Choosing a hydrogen feed for etching SiO₂ over silicon in a CF₄ plasma. I need at least 20 nm/min of oxide and, within that, the best selectivity. The steady-state model has just run for three depths to which oxygen from the oxide can reach into the carbon film and burn it away. The feed $Q_H$ is counted against $G$, the rate at which CF₄ is split.

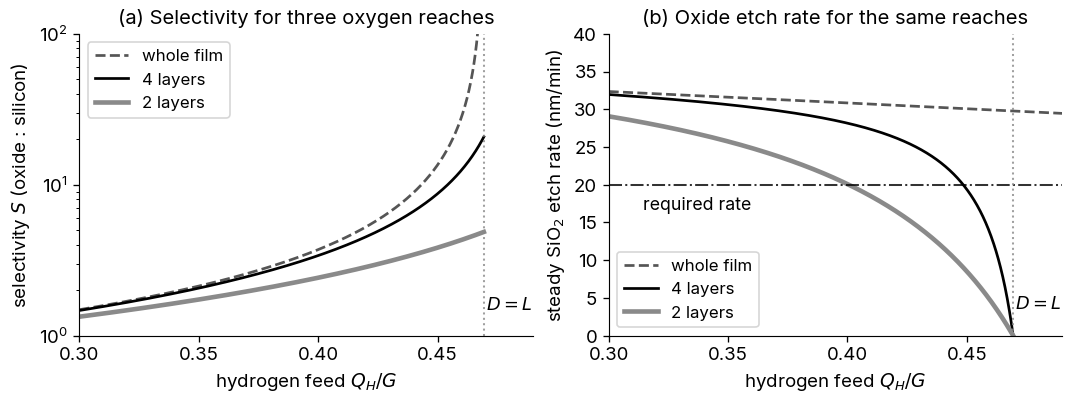

At a feed of 0.40 the three curves have already separated in both panels, and in the same order. Is the lost selectivity simply lost oxide rate? Silicon has no oxygen to offer, so its own rate shouldn't care about the reach. Quick check, dividing the oxide rate in (b) by $S$ in (a):

- whole film: $31/3.7 \approx 8.4$ nm/min
- 4 layers: $28/3.4 \approx 8.2$ nm/min
- 2 layers: $20/2.4 \approx 8.3$ nm/min

One silicon rate, within my reading error. So the short reach costs selectivity only by slowing the oxide: where the film outgrows the reach, its top is cleared by ions and fluorine alone, and thick patches stay shut for longer.

Now the setting. Along each finite-reach curve, more hydrogen raises $S$ and lowers the oxide rate, so the best allowed feed is where the curve meets the dash-dotted line. For 2 layers that is the 0.40 I just used. For 4 layers, I take the black crossing in (b) and carry its feed over to the black curve in (a): the selectivity there is more than three times the 2.4 of the short reach.

But I can't yet tell 2 layers from 4. If I set the black curve's feed and the reach is really 2 layers, I have to drop straight down to the thick grey curve in (b), to less than half the required rate. At 0.40 the 2-layer case just passes, and longer reaches do better. A shorter reach would miss the line and need less hydrogen.

**Choice: 0.40, for a reach of at least 2 layers.** This holds for the model's round parameters and its assumption that film-covered silicon doesn't etch at all; a real reactor needs its own curves before I copy the number.